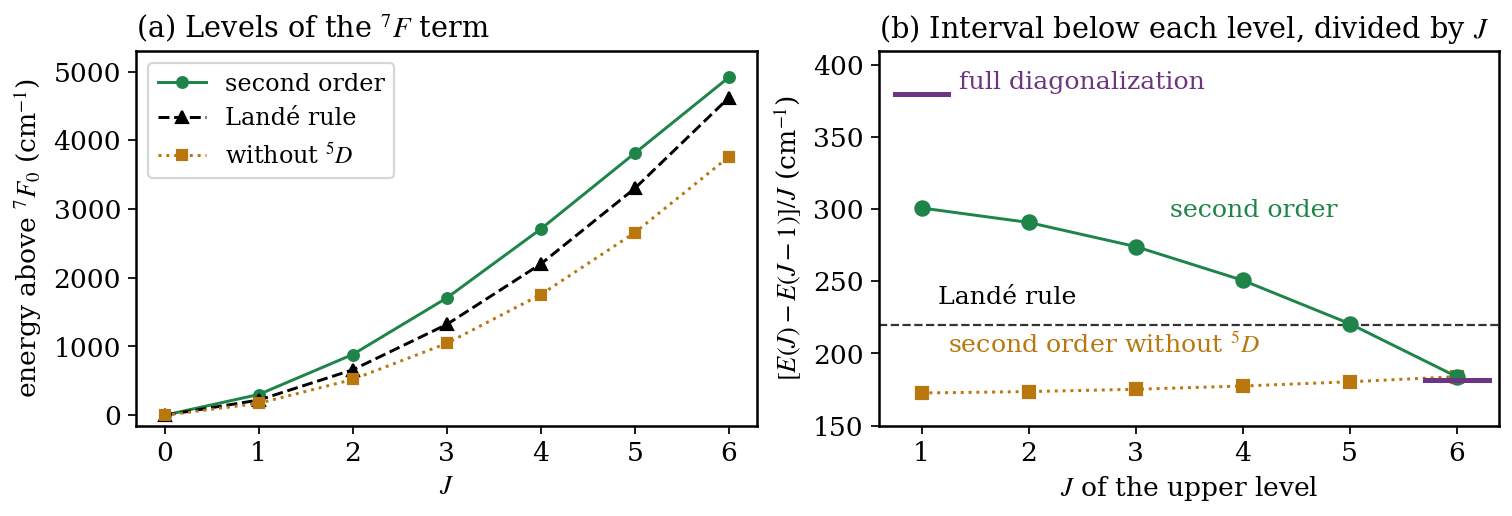

**Level shifts hidden by the energy zero.** Spin–orbit coupling splits the ground term $^7F$ of Eu$^{3+}$ (configuration 4f$^6$) into levels with total angular momentum $J=0$ to 6. Under the Landé rule, each interval is proportional to the $J$ of its upper level, which gives the horizontal line in panel (b). The rule neglects mixing with higher terms, which pushes the $^7F$ levels down. The example is a free-ion model that treats this mixing by second-order perturbation theory, with and without the $^5D$ terms.

Energies in panel (a) are counted from $^7F_0$, so the downward shift of $^7F_0$ itself is not plotted. It can nevertheless be recovered from the upper end of the multiplet. A $^5D$ term has spin 2 and orbital momentum 2, hence no level above $J=4$. Since spin–orbit coupling conserves $J$, $^5D$ cannot shift $^7F_5$ or $^7F_6$. The vertical distance between the green and orange curves at $J=6$ is therefore the depression of the ground level by $^5D$. The distance at $J=5$ must be the same, which provides a check on the reading.

For any other level, the distance between the two curves is the ground level's depression minus that level's own:

$$\text{depression of } {}^7F_J = \text{distance at } 6 - \text{distance at } J .$$

At $J=3$ the curves are about 650 cm$^{-1}$ apart; subtraction leaves $^7F_3$ with a little under half the depression of $^7F_0$. At $J=1$ they are only about 130 cm$^{-1}$ apart, so $^7F_1$ is lowered almost as much as $^7F_0$. The lowest interval thus records a small difference between two large shifts.

These are second-order shifts. The left purple bar in panel (b), from full diagonalization of the same model, lies some 80 cm$^{-1}$ above the green point, so higher orders matter for the lowest levels.